# Choosing the pressure that identifies the defect

The figure is calculated for a 0.5 µm wide crack through a 2 µm alumina scale at 1100 °C, with new alumina growing at its base. Film growth by oxygen vacancies and by aluminium vacancies is assigned the same rate in air.

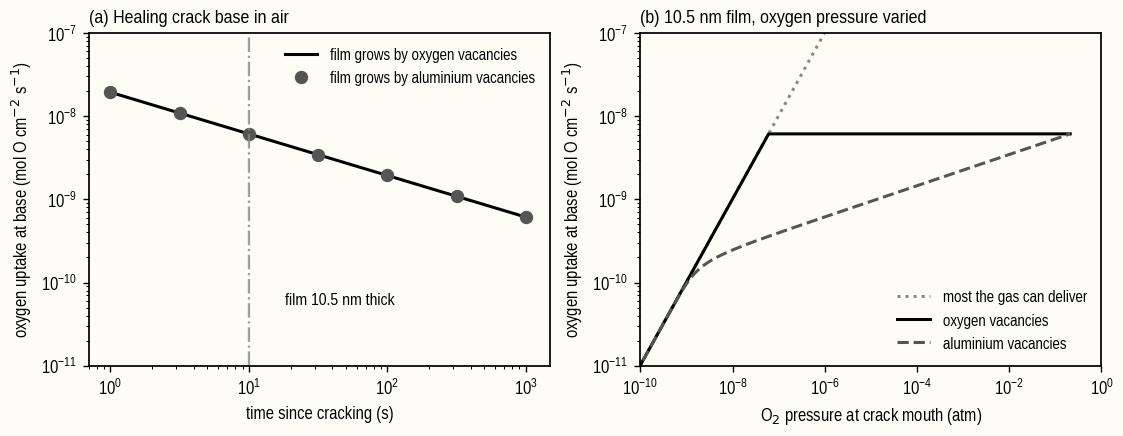

1. **In (a), every point sits on the line.** Both mechanisms give parabolic growth, so uptake falls as $\tau^{-1/2}$, where $\tau$ is the time since cracking. A longer or more precise run in air cannot separate them. The variable to change is pressure.

2. **In (b), the solid line has a long plateau where the dashed one slopes.** Oxygen vacancies are most plentiful at the metal side, so conditions there set the film's transport. Aluminium vacancies are most plentiful at the gas side, so their transport follows the outside pressure. Between $10^{-6}$ and $10^{-2}$ atm the dashed line climbs by about three quarters of a decade, an exponent near 3/16.

3. **At the far left, the two lines merge again.** Both now follow the dotted gas limit, and uptake reports on the crack's gas path rather than on defects. Lower pressure therefore helps only up to a point.

4. **The widest gap is at the solid line's knee, but $10^{-6}$ atm is a safer choice.** The knee moves with crack geometry. At $10^{-6}$ atm the dotted line has reached the top of the frame, at $10^{-7}$ mol O cm⁻² s⁻¹, while the plateau needs only about 6% of that. The film is in control under either mechanism. Read the vertical gap between solid and dashed there: it is the signal available.

5. **That gap belongs to one film thickness.** Suppose specimens were instead cracked at $10^{-6}$ atm and compared after equal times. With a parabolic constant $k_p$, thickness grows as $\sqrt{k_p\tau}$ and flux varies as $k_p$ divided by thickness, hence as $\sqrt{k_p}$. A slower-growing film would be thinner and would partly hide its slowness. Only the square root of the gap would survive, a factor of about three.

**The measurement.** Crack two matched specimens in air and let both heal for 10 s. Then switch one to $10^{-6}$ atm O₂ at unchanged temperature and total pressure, and keep the other in air. Compare base uptake promptly, once the defect profile has settled: at 10 s the film in air is still thickening by about 0.5 nm per second. Repeat at $10^{-2}$ atm.

Equal uptake at all three pressures supports oxygen vacancies; a fall along the dashed line supports aluminium vacancies. An intermediate slope would suggest mixed transport or a 10 nm film that does not obey the mature scale's growth law, which both curves assume. Repeating the test on thicker films would help separate those two.